## Acoustoelectric velocity shift and attenuation by a conducting sheet

A photoconducting cadmium sulfide film on quartz is modelled as a thin sheet whose conductance $s$ is set by illumination. The electric field of a surface acoustic wave in the quartz drives currents in the sheet. These currents screen the field, which slows the wave, and produce Joule heat, which attenuates it.

Let $v_0$ be the phase velocity on the electrically free surface, and $v_m$ the velocity when the surface is shorted by an ideal massless conductor. The coupling coefficient is defined by

$$K^2=\frac{2(v_0-v_m)}{v_0}.$$

To first order in $K^2$, the velocity $v$ and the amplitude attenuation coefficient $\alpha$ are

$$\boxed{\frac{v-v_m}{v}=\frac{K^2}{2}\,\frac{1}{1+x^2},\qquad \alpha=k\,\frac{K^2}{2}\,\frac{x}{1+x^2},\qquad x=\frac{s}{s_m},\quad s_m=v(\varepsilon_0+\varepsilon_p)}$$

Here $k$ is the wavenumber and $\varepsilon_p$ the effective permittivity of the substrate. In the factors multiplying $K^2$ and in $s_m$, replacing $v$ by $v_0$ changes the results at second order in $K^2$.

### Conventions and the common electrical problem

The substrate fills $z<0$, vacuum fills $z>0$, and the sheet lies at $z=0$. The wave travels along $+y$, with fields proportional to $e^{i(\omega t-ky)}$ and $\mathrm{Re}\,k>0$. A decaying wave therefore has $k=\mathrm{Re}\,k-i\alpha$ with $\alpha>0$. Physical fields are real parts of complex ones. The electric field is quasi-static, $\mathbf E=-\nabla\phi$.

The sheet carries the current per width $J=-s\,\partial_y\phi$ and the free charge per area $\rho$. Charge conservation, $\partial_t\rho+\partial_yJ=0$, gives

$$i\omega\rho=-sk^2\phi. \tag{1}$$

The potential that the charge makes in the dielectric surroundings follows from Gauss's law. Let the substrate have permittivity $\varepsilon_t$ along $y$ and $\varepsilon_n$ along $z$, with no off-diagonal element. A surface potential $\phi$ continues as $\phi e^{-kz}$ into the vacuum and as $\phi e^{k\sqrt{\varepsilon_t/\varepsilon_n}\,z}$ into the substrate. The jump of the normal displacement is

$$\rho=k(\varepsilon_0+\varepsilon_p)\phi\equiv k\varepsilon_\infty\phi,\qquad \varepsilon_p=\sqrt{\varepsilon_t\varepsilon_n}. \tag{2}$$

Equation (2) is the dielectric response alone. The two derivations add the surface wave to it in different ways.

### First derivation: zero and pole of the surface response

Fix a real frequency $\omega$. Elastic motion of the substrate changes the ratio of charge to potential from equation (2) to

$$\rho=k\,\varepsilon_s(k)\,\phi.$$

Two wavenumbers are known without solving the elastic problem:

- On a free surface a wave exists with $\phi\neq0$ and $\rho=0$. Hence $\varepsilon_s$ has a zero at $k_0=\omega/v_0$.
- On a shorted surface a wave exists with $\phi=0$ and $\rho\neq0$. Hence $\varepsilon_s$ has a pole at $k_m=\omega/v_m$.

Take both to be simple, and take the remaining smooth factor near them to be the dielectric value $\varepsilon_\infty$. Then

$$\varepsilon_s(k)=\varepsilon_\infty\,\frac{k-k_0}{k-k_m}. \tag{3}$$

The sheet imposes a second relation. Equation (1) gives $\rho=isk^2\phi/\omega$, so a wave under the sheet must satisfy

$$\varepsilon_s(k)=\frac{isk}{\omega}. \tag{4}$$

On the right-hand side $k/\omega$ may be replaced by $1/v_0$, because the correction is of relative order $K^2$. With $x=s/(v_0\varepsilon_\infty)$, equations (3) and (4) give

$$k-k_0=ix(k-k_m).$$

Subtracting $k_m$ from the solution for $k$ leaves

$$k-k_m=-\frac{k_m-k_0}{1-ix}=-(k_m-k_0)\frac{1+ix}{1+x^2}. \tag{5}$$

To first order, the definition of $K^2$ gives $k_m-k_0=k_0K^2/2$. At fixed frequency, a small fractional increase of $\mathrm{Re}\,k$ is an equal fractional decrease of velocity. The real part of equation (5) therefore yields

$$\frac{v-v_m}{v}=\frac{k_m-\mathrm{Re}\,k}{k_0}=\frac{K^2}{2}\frac{1}{1+x^2}.$$

The imaginary part yields

$$\alpha=-\mathrm{Im}\,k=k\,\frac{K^2}{2}\frac{x}{1+x^2}.$$

Both parts of the result are obtained.

### Second derivation: Joule heat and causality

This route does not use equation (3). It finds the attenuation from dissipated power, the velocity from a Kramers–Kronig relation, and the strength of both from the shorted limit.

**The mode and the force on it.** Fix a real wavenumber $k$. Let $q(t)$ be the amplitude of the free-surface mode, with angular frequency $\omega_0=v_0k$ and modal mass per area $M$. The charge in the sheet acts back on the mode through a linear, causal force. For motion at frequency $\omega$ write this force per area as $M\omega_0^2G(\omega)q$, with $G=G'-iG''$. The equation of motion then gives

$$\omega^2=\omega_0^2\,[1-G(\omega)],\qquad \frac{\delta\omega}{\omega_0}=-\frac12\left[G'(\omega_0)-iG''(\omega_0)\right] \tag{6}$$

to first order in $G$. A positive $G''$ makes $e^{i\omega t}$ decay.

**Potential under the sheet.** Impose the motion $q=q_0e^{i\omega t}$ at an arbitrary real $\omega$. The mode by itself makes a surface potential $\phi_0$ proportional to $q_0$, with a factor taken independent of $\omega$. The sheet charge adds its dielectric potential from equation (2), so $\phi=\phi_0+\rho/(k\varepsilon_\infty)$. Eliminating $\rho$ with equation (1) gives

$$\phi=\phi_0\,\frac{i\omega\tau}{1+i\omega\tau},\qquad \tau=\frac{\varepsilon_\infty}{sk}. \tag{7}$$

**Dissipation.** The mean Joule heat per area is

$$p=\frac12sk^2|\phi|^2=\frac12sk^2|\phi_0|^2\frac{\omega^2\tau^2}{1+\omega^2\tau^2}.$$

The same heat is the mean power that the mode delivers against the force of the sheet. That power equals $\tfrac12M\omega_0^2\,\omega G''|q_0|^2=\omega G''W$, where $W=\tfrac12M\omega_0^2|q_0|^2$ is the energy per area of the free mode at amplitude $q_0$. With $sk^2=k\varepsilon_\infty/\tau$, the two expressions for the power give

$$G''(\omega)=A\,\frac{\omega\tau}{1+\omega^2\tau^2},\qquad A=\frac{k\varepsilon_\infty|\phi_0|^2}{2W}. \tag{8}$$

The number $A$ belongs to the free mode and does not depend on $s$.

**Causality.** By equation (1), with $\phi$ finite, the charge vanishes as $\omega\to\infty$, and so does $G$. The Kramers–Kronig relation for a causal response that vanishes at infinite frequency reads

$$G'(\omega)=\frac2\pi\,\mathrm P\!\!\int_0^\infty\frac{w\,G''(w)}{w^2-\omega^2}\,dw .$$

Since $\mathrm P\int_0^\infty dw/(w^2-\omega^2)=0$ for $\omega>0$, the value of $wG''(w)$ at $w=\omega$ may be subtracted in the numerator. The difference contains the factor $w^2-\omega^2$, which cancels the denominator:

$$G'(\omega)=\frac{2A}{\pi}\,\frac{1}{1+\omega^2\tau^2}\int_0^\infty\frac{\tau\,dw}{1+w^2\tau^2}=\frac{A}{1+\omega^2\tau^2}. \tag{9}$$

**Velocity and normalisation.** At the mode frequency, $1/(\omega_0\tau)=s/(v_0\varepsilon_\infty)=x$. At fixed $k$ the fractional changes of frequency and velocity are equal, so equations (6) and (9) give

$$\frac{v-v_0}{v_0}=-\frac A2\,\frac{x^2}{1+x^2}.$$

For $x\to\infty$ equation (7) gives $\phi\to0$, which is the shorted surface. There the velocity is $v_m$, so $A/2=(v_0-v_m)/v_0$ and hence $A=K^2$. Adding $(v_0-v_m)/v_0=K^2/2$ to both sides gives

$$\frac{v-v_m}{v}=\frac{K^2}{2}\left(1-\frac{x^2}{1+x^2}\right)=\frac{K^2}{2}\frac1{1+x^2}.$$

**Attenuation in space.** Equations (6) and (8) give the decay rate in time,

$$\gamma=\frac{\omega_0}{2}G''(\omega_0)=\omega_0\frac{K^2}{2}\frac{x}{1+x^2}.$$

For a source of fixed real frequency, the change of $k$ must compensate the complex shift $\delta\omega$. Because $\omega_0=v_0k$, this requires $v_0\,\delta k+\delta\omega=0$. Hence $\mathrm{Im}\,k=-\gamma/v_0$, and

$$\alpha=\frac{\gamma}{v_0}=k\,\frac{K^2}{2}\frac{x}{1+x^2}.$$

The second derivation is complete.

### Peak and numerical model

The derivative of $x/(1+x^2)$ is $(1-x^2)/(1+x^2)^2$. The attenuation therefore peaks at $s=s_m$, where

$$\alpha_{\max}=\frac{kK^2}{4}.$$

At this point the velocity lies midway between $v_m$ and $v_0$. Power varies as amplitude squared, so its attenuation coefficient is $2\alpha$. Dividing the two boxed formulas also gives

$$x=\frac{\alpha/k}{(v-v_m)/v},$$

which determines the sheet conductance without knowledge of $K^2$.

For a numerical model, let the $c$ axis of the quartz be normal to the surface. The relative permittivity along $c$ is 4.6368 (compiled value, Crystal data cards). The remaining material parameters are assumed: an in-plane relative permittivity of 4.5, a free-surface velocity of 3200 m/s, $K^2=$ 0.001, and an electron mobility of 10 cm²/(V s) in the film. The film is 100 nm thick and the frequency is 100 MHz.

These inputs give $s_m=$ 1.58 × 10⁻⁷ S and $k=$ 1.96 × 10⁵ m⁻¹. The product of $k$ and the film thickness is 0.0196. The peak attenuation is 49.1 m⁻¹, or 4.26 dB/cm.

With electrons as the mobile carriers, a film of thickness $d$, mobility $\mu$ and free-electron density $n$ has $s=e\mu nd$, where $e$ is the elementary charge. The peak then occurs at $n=$ 9.85 × 10¹⁵ cm⁻³. Three densities, representing three illumination levels, give:

| $n$ (cm⁻³) | $x$ | $(v-v_m)/v$ | $\alpha$ (m⁻¹) |
|---:|---:|---:|---:|
| 10¹⁵ | 0.102 | 4.95 × 10⁻⁴ | 9.87 |
| 10¹⁶ | 1.02 | 2.46 × 10⁻⁴ | 49.1 |
| 10¹⁷ | 10.2 | 4.80 × 10⁻⁶ | 9.57 |

The velocity falls steadily with illumination, while the attenuation is largest at the middle density. These values describe the model with its assumed parameters.

How do the velocity and the attenuation change as illumination raises the electron density through the peak? The plot shows $(v-v_m)/v$ and $\alpha/k$ against $n$, with the frequency fixed at 100 MHz, the film thickness at 100 nm, the mobility at 10 cm²/(V s) and $K^2=$ 0.001. The velocity curve steps down from one plateau to another, and it crosses the attenuation curve at the attenuation peak, where $s=s_m$.

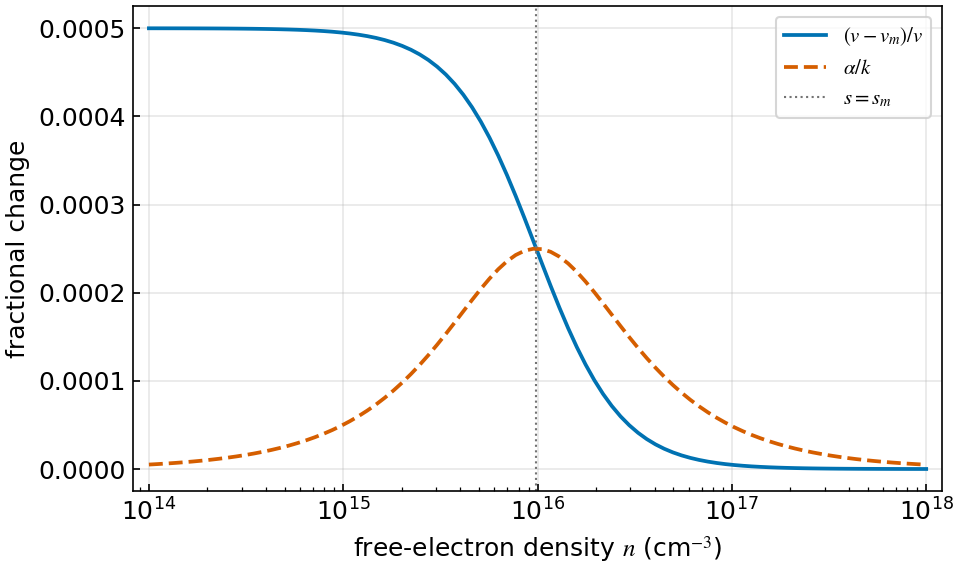

### What each route assumes

Both routes assume $K^2\ll1$, quasi-static fields, and a sheet thin compared with $1/k$. The sheet has a local, real, frequency-independent conductance. Carrier diffusion and trapping are left out, as are the mass, stiffness, piezoelectricity and dielectric polarisation of the film. The wave on the bare substrate is lossless and nondispersive.

**The first route** assumes that the surface response has one simple zero and one simple pole near the wavenumber of interest, and that its remaining factor there is $\varepsilon_\infty$. It works at fixed real frequency and needs neither the energy of the wave nor its displacement profile.

**The second route** assumes that a single mode of fixed profile carries the motion, and that its potential per displacement is independent of frequency. It also assumes a linear, causal force from the sheet and equates Joule heat to the work done by the mode. It works at fixed real wavenumber and uses the shorted limit to fix the coupling strength.